Dear colleague,

Here is a spin-glass problem with a phase boundary in a magnetic field.

PROBLEM. Take N Ising spins in the Sherrington–Kirkpatrick model, with couplings of mean zero and variance J²/N. Assume J/k_B = 10 K and a moment μ = 1 μ_B per spin. The temperature is T = 9.8 K and the flux density is B = 0.02 T, so each spin has field energy h = μB. Find the overlap distribution, and the flux density B_AT at which the two plateaus of Parisi's function q(x) merge. Work to leading order in τ = 1 − k_BT/J, with h²/J² of order τ³.

SOLUTION. I start from the truncated replica free energy per spin, for n → 0:

f/J = f₀ − (1/n)[(τ/2) Σ q_ab² + (1/6) Tr q³ + (1/12) Σ q_ab⁴ + (h²/2J²) Σ q_ab].

Here f₀ does not depend on q_ab, and q_aa = 0. Parisi's ansatz replaces the matrix by a nondecreasing, continuous q(x) on 0 ≤ x ≤ 1, with

(1/n) Σ q_ab^p → −∫₀¹ q^p dx,
(1/n) Tr q³ → ∫₀¹ [x q³ + 3q ∫₀ˣ q² dy] dx.

Setting the variation with respect to q(x) to zero and doubling gives

(1) 2τq − xq² − ∫₀ˣ q² dy − 2q ∫ₓ¹ q dy + (2/3)q³ + h²/J² = 0.

Where q′ > 0, differentiate and divide by 2q′:

(2) τ − xq − ∫ₓ¹ q dy + q² = 0.

A second derivative gives q′(2q − x) = 0, so q = x/2. This slope joins a lower plateau q₀, ending at x₀ = 2q₀, to an upper plateau q₁, starting at x₁ = 2q₁.

Upper plateau: (2) at x₁ gives τ = q₁ − q₁². On the branch that vanishes with τ, q₁ = τ to leading order.

Lower plateau: (2) at x₀ gives ∫₀¹ q dx = τ + q₀². Put this into (1) at x = 0:

h²/J² = (4/3)q₀³, so q₀ = (3h²/4J²)^(1/3).

The plateaus merge when q₀ = q₁ = τ, hence

B_AT = (J/μ) √(4τ³/3).

This is the de Almeida–Thouless (AT) line, where the constant solution becomes marginal. To see it, perturb q_ab = q by a symmetric η_ab with zero diagonal and zero row sums. The second-order change of nf/J is (λ/2) Σ η_ab², with λ = q − q² − τ. For constant q, (1) reads 2τq − 2q² + (2/3)q³ + h²/J² = 0. Setting λ = 0 there returns h²/J² = (4/3)q³ with q − q² = τ, the same merging condition.

NUMBERS.
τ = 1 − (9.8 K)/(10 K) = 0.0200
J = 0.862 meV
h = μB = 0.00116 meV
q₀ = 0.0111, x₀ = 0.0221
q₁ = 0.0200, x₁ = 0.0400

Since x is the cumulative probability of the overlap, P(q) = dx/dq. It has three parts:
• a spike at q₀ of weight x₀ = 0.0221;
• a constant density 2 between q₀ and q₁, of total weight x₁ − x₀ = 0.0179;
• a spike at q₁ of weight 1 − x₁ = 0.960.

The merging field is

B_AT = (0.862 meV / μ) × √(4τ³/3) = 0.0486 T.

The given 0.02 T lies below it, so this model is in its replica-symmetry-broken phase. Raise the field to B_AT at fixed temperature and the sloping part of q(x) shrinks to nothing, leaving a single overlap q = τ.

The lower plateau of q(x) rises and the sloping part shortens as the field grows, while the upper plateau stays at q₁ = τ, until at B_AT a single flat line is left. The curves show q(x) for four flux densities at T = 9.8 K, with J/k_B = 10 K and μ = 1 μ_B held fixed. Only small x is drawn; from there to x = 1 the upper plateau simply continues.

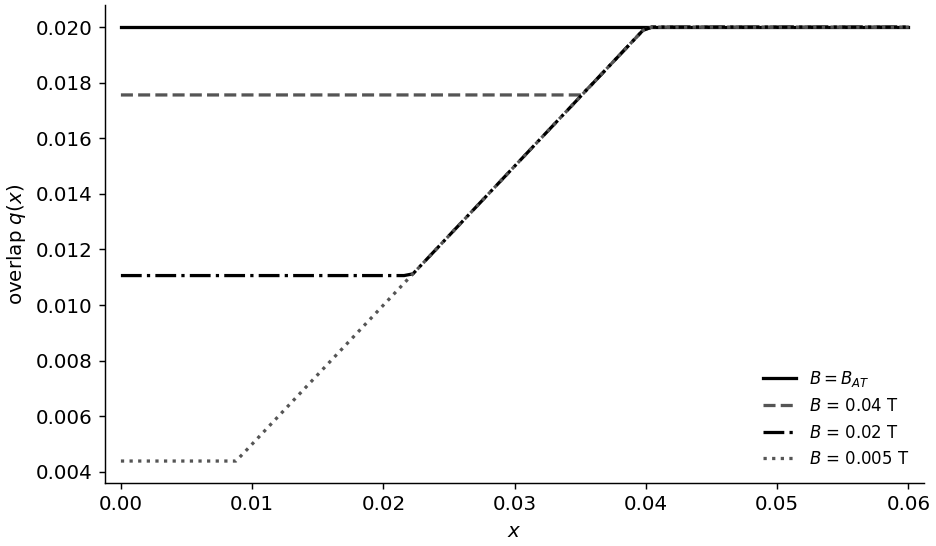

